SURFACE ABSORPTANCE OF A FREE-ELECTRON MIRROR: SOLUTION KEY

Problem

Light of vacuum wavelength 5000 nm falls at normal incidence on a clean metal that fills z > 0. The metal is a model free-electron gas with the free-electron mass m, an assumed density n = 6 × 10²² cm⁻³ and an assumed bulk relaxation time τ = 4 × 10⁻¹⁴ s. Its surface scatters electrons diffusely. The general statement to be examined is

A ≈ 2/(ωp τ) + 3vF/(4c), for 1/τ ≪ ω ≪ ωp and vF/ω ≪ c/ωp.

Reduce the electron gas to two beams, solve that model in closed form, and compare its absorptance with the general statement.

Conventions

SI units are used. Fields vary as exp(−iωt), the electron charge is −e, and the electric field E(z) points along x. Further symbols are

ωp² = ne²/(ε₀m), kp = ωp/c, k₀ = ω/c, γ = 1/τ − iω.

The gas is degenerate and is treated at zero temperature. The ions form a uniform background without polarisability of their own. A prime on a function of z means d/dz. The absorptance is A = 1 − |r|², where r is the amplitude reflection coefficient.

Part (a). From the Fermi sphere to two beams (4 marks)

Write the electron distribution as f = f₀(ε) + (−df₀/dε) m vx u(z, vz). The function u is a drift velocity along x, which may differ between groups of electrons with different vz. The linearised Boltzmann equation, with relaxation towards f₀, becomes

γ u + vz u′ = −eE/m.     (1)

The magnetic force gives no linear term: it is perpendicular to v, while the momentum gradient of f₀ is parallel to v.

Put vz = vF μ. The density of states at the Fermi energy is 3n/(m vF²). Averaging vx² over the azimuth then gives the current density

J = −ne ∫ W(μ) u dμ, W(μ) = (3/4)(1 − μ²), −1 ≤ μ ≤ 1.     (2)

The weight W integrates to 1. The mean normal speed with this weight is

⟨|vz|⟩ = 2vF ∫₀¹ (3/4)(1 − μ²) μ dμ = 3vF/8.     (3)

A diffuse surface sends electrons back with an isotropic distribution. Hence u = 0 at z = 0 for vz > 0.

The two-beam model replaces W by two equal weights 1/2 at vz = +s and vz = −s, with s = 3vF/8. One beam arrives at the surface and the other leaves it. The replacement keeps the total weight and the mean normal speed.

Part (b). Closed solution of the two-beam model (6 marks)

Let u₊ and u₋ be the drift velocities of the leaving and arriving beams, and let g = γ/s. Equation (1) gives

γ u₊ + s u₊′ = −eE/m,
γ u₋ − s u₋′ = −eE/m.

With U = u₊ + u₋ and D = u₊ − u₋, the difference and the sum of these equations are

gD + U′ = 0, gU + D′ = −2eE/(ms).

Eliminating D leaves

U − U″/g² = −2eE/(mγ).     (4)

The current density is J = −neU/2, and Maxwell's equations give

E″ + k₀²E = −iωμ₀J.     (5)

For solutions proportional to exp(−qz), equations (4) and (5) require

(q² + k₀²)(1 − q²/g²) = K, K = −iω kp²/γ.     (6)

This is a quadratic equation in q². Its two roots satisfy

q₁² + q₂² = g² − k₀², q₁² q₂² = g²κ², κ² = K − k₀².     (7)

Decay into the metal selects Re q₁ > 0 and Re q₂ > 0, and κ is taken with Re κ > 0. The sign of the product must now be fixed. As s → 0 the roots tend to κ and g, so q₁q₂ = gκ there. The sign could change at a larger s if a root crossed the imaginary axis. For q = ip with real p, equation (6) would read

k₀² − p² = −(iω kp²/2) [1/(γ + isp) + 1/(γ − isp)].

For finite τ the bracket has a positive real part, so the right side has a negative imaginary part, while the left side is real. No crossing occurs, and q₁q₂ = gκ holds for every s > 0. The case without bulk scattering is the limit τ → ∞.

The surface condition u₊(0) = 0 means U + D = 0, or U − U′/g = 0, at z = 0. If U₁ and U₂ are the amplitudes of the two exponentials, then

U₁(1 + q₁/g) + U₂(1 + q₂/g) = 0.

By equation (4), the field amplitude belonging to Uⱼ is proportional to (1 − qⱼ²/g²)Uⱼ. Up to a common factor the field is therefore

E(z) = (1 − q₁/g) exp(−q₁z) − (1 − q₂/g) exp(−q₂z).

Define Q = −E′(0)/E(0). The factor q₂ − q₁ cancels, which leaves

Q = q₁ + q₂ − g = √(g² − k₀² + 2gκ) − g,     (8)

where the root has a positive real part.

In the vacuum the field is exp(ik₀z) + r exp(−ik₀z). Continuity of E and E′ at z = 0 gives

r = (Q + ik₀)/(ik₀ − Q),

A = −4k₀ Im Q / |Q − ik₀|².     (9)

Equations (8) and (9) are the closed solution of the two-beam model.

Part (c). Limits of the closed solution (4 marks)

First remove bulk scattering. For τ → ∞ one has γ = −iω, g = −iω/s and K = kp². At fixed ω < ωp, κ is then real and κ² + k₀² = kp². Expanding equation (8) in 1/g gives, to first order in s,

Q = κ − kp²/(2g) = κ − i s kp²/(2ω).

Equation (9) then yields

A = 4k₀ · s kp²/(2ω) / kp² = 2s/c = 3vF/(4c).     (10)

The surface term is present although the bulk relaxation rate is zero.

Next restore weak bulk scattering and take ω ≪ ωp. To first order in 1/(ωτ), κ = kp[1 − i/(2ωτ)]. The two first-order contributions to Q add:

Q = kp [1 − i/(2ωτ) − i sωp/(2ωc)],

A = 2/(ωp τ) + 2s/c = 2/(ωp τ) + 3vF/(4c).     (11)

This is the general statement.

The model also shows how the surface term changes when an electron's path during one field period is no longer short compared with the penetration depth. Set τ → ∞ and let ω/ωp → 0 at fixed

η = sωp/(ωc).

Then κ → kp and 2κ/g → 2iη. Rationalising equation (8) gives

1/Q = [1 + √(1 + 2iη)]/(2kp).

In this limit A/(4k₀ Im(1/Q)) → 1, so the ratio of A to 2s/c tends to

F(η) = Im √(1 + 2iη) / η = √{[√(1 + 4η²) − 1]/2} / η.     (12)

Since √(1 + 4η²) < 1 + 2η² for η > 0, F(η) is below 1. It tends to 1 as η → 0. Three values are:

η = 0.1: F = 0.9951
η = 0.3: F = 0.9609
η = 1: F = 0.7862

Equation (12) corrects the first-order surface term 2s/c for the finite path of an electron during one field period. The figure plots this ratio F against η, with τ → ∞ and ω/ωp → 0 held as limits. The curve lies close to the first-order line at small η and falls progressively below it as η grows.

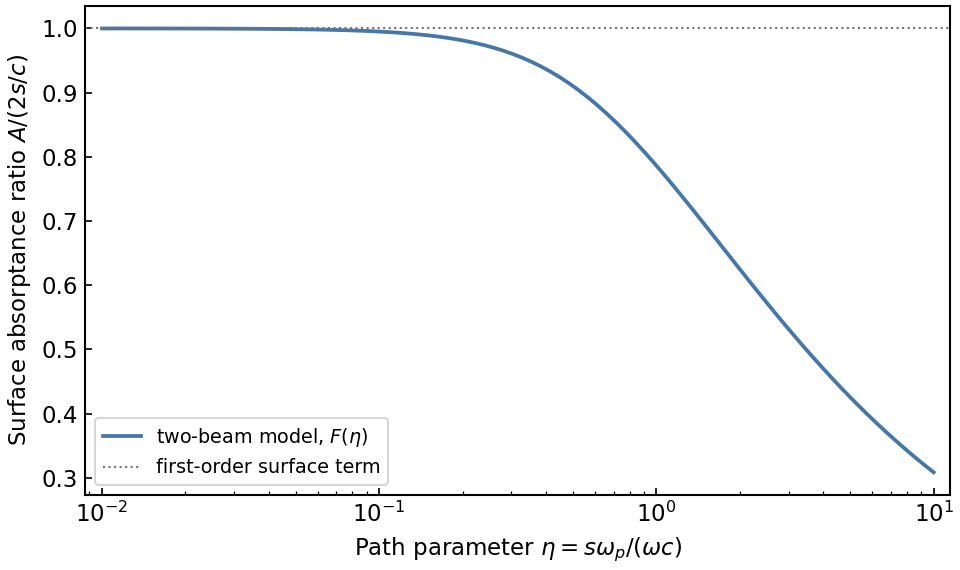

Part (d). Where the energy goes without bulk scattering (2 marks)

The time-averaged drift energy per volume of one beam is nm|u|²/8, because each beam holds n/2 electrons. For τ → ∞, multiply each beam equation by the complex conjugate of its drift velocity and take the real part. The sum gives the power delivered by the field per volume:

½ Re(J*E) = (nms/8) d(|u₊|² − |u₋|²)/dz.

Integrate this from the surface to a depth where the decaying field has vanished. To leading order in s, the arriving beam starts with no drift there and reaches the surface with |u₋(0)| = u₀, where u₀ = e|E(0)|/(mω). The leaving beam starts with zero drift and enters the field-free interior with |u₊| = u₀. The absorbed power per area is therefore

P = (nms/8)(u₀² + u₀²) = nms u₀²/4.     (13)

One half is drift energy that the arriving beam brings to the surface, where diffuse scattering randomises it. The other half is carried into the interior by the leaving beam.

To convert P into an absorptance, let Eᵢ be the incident field amplitude. For Q ≈ kp and ω ≪ ωp, |E(0)|² = |1 + r|²|Eᵢ|² = 4(ω/ωp)²|Eᵢ|². Division of P by the incident intensity ε₀c|Eᵢ|²/2 gives A = 2s/c, in agreement with equation (10).

Part (e). The same result for the full Fermi sphere (5 marks)

Return to the continuous weight W(μ). To first order in 1/(ωτ) and vFωp/(ωc), the absorbed power may be calculated with the leading field E(z) = E₀ exp(−kp z). The dissipative part of the current response is itself of first order, so a first-order correction of the field changes the power in second order.

For the leaving electrons, with v = |vz|, equation (1) and u(0) = 0 give

u = −(eE₀/m) [exp(−kp z) − exp(−γz/v)]/(γ − v kp).

For the arriving electrons, the solution that vanishes deep in the metal is

u = −(eE₀/m) exp(−kp z)/(γ + v kp).

Multiply each by E₀* exp(−kp z) and integrate over z. Both groups give the same result:

∫₀^∞ E*u dz = −(e|E₀|²/m) / [2kp(γ + v kp)].     (14)

With equation (2), the absorbed power per area is

P = [ne²|E₀|²/(4m kp)] Re ⟨1/(γ + |vz| kp)⟩.     (15)

To first order in the two small ratios, Re ⟨1/(γ + |vz| kp)⟩ = (1/τ + kp⟨|vz|⟩)/ω². Using |E₀|² = 4(ω/ωp)²|Eᵢ|² and dividing by the incident intensity gives

A = (2/c) [c/(ωp τ) + ⟨|vz|⟩] = 2/(ωp τ) + 3vF/(4c).     (16)

At this order the surface term depends on the velocity distribution through ⟨|vz|⟩. The two beams have the same ⟨|vz|⟩ as the Fermi sphere, so both give the same coefficient 3/4.

Part (f). Numbers for the model mirror (4 marks)

The Fermi velocity follows from vF = ħ(3π²n)^(1/3)/m. The assumed density and the given wavelength lead to:

Fermi velocity vF = 1.40 × 10⁶ m/s
beam speed s = 5.26 × 10⁵ m/s
plasma energy ħωp = 9.10 eV
penetration depth c/ωp = 21.7 nm
length vF/ω = 3.72 nm

The three ratios required to be small are:

ω/ωp = 0.0273
1/(ωτ) = 0.0664
vFωp/(ωc) = 0.172

Each is below one fifth. The general statement gives:

bulk term 2/(ωp τ) = 0.362 %
surface term 3vF/(4c) = 0.351 %
sum = 0.713 %

The closed two-beam solution, equations (8) and (9), gives:

with the assumed τ: A = 0.706 %
with τ → ∞: A = 0.349 %

The general sum exceeds the closed two-beam result by 0.94 % of the latter. Without bulk scattering, the surface term exceeds the closed result by 0.38 % of the latter. These differences contain the orders omitted from equation (11).

In the general sum, the surface supplies 49.2 % of the absorptance. If the whole sum were assigned to bulk scattering through A = 2/(ωp τ′), the inferred time would be τ′ = 2/(ωp A) = 2.03 × 10⁻¹⁴ s instead of the assumed 4 × 10⁻¹⁴ s. In this model, a relaxation time inferred in that way combines bulk and surface scattering:

1/τ′ = 1/τ + 3vFωp/(8c).

Final answer: the two-beam model with s = 3vF/8 has the closed absorptance given by equations (8) and (9). Its first-order limit is A = 2/(ωp τ) + 3vF/(4c), and the term 3vF/(4c) remains when τ → ∞.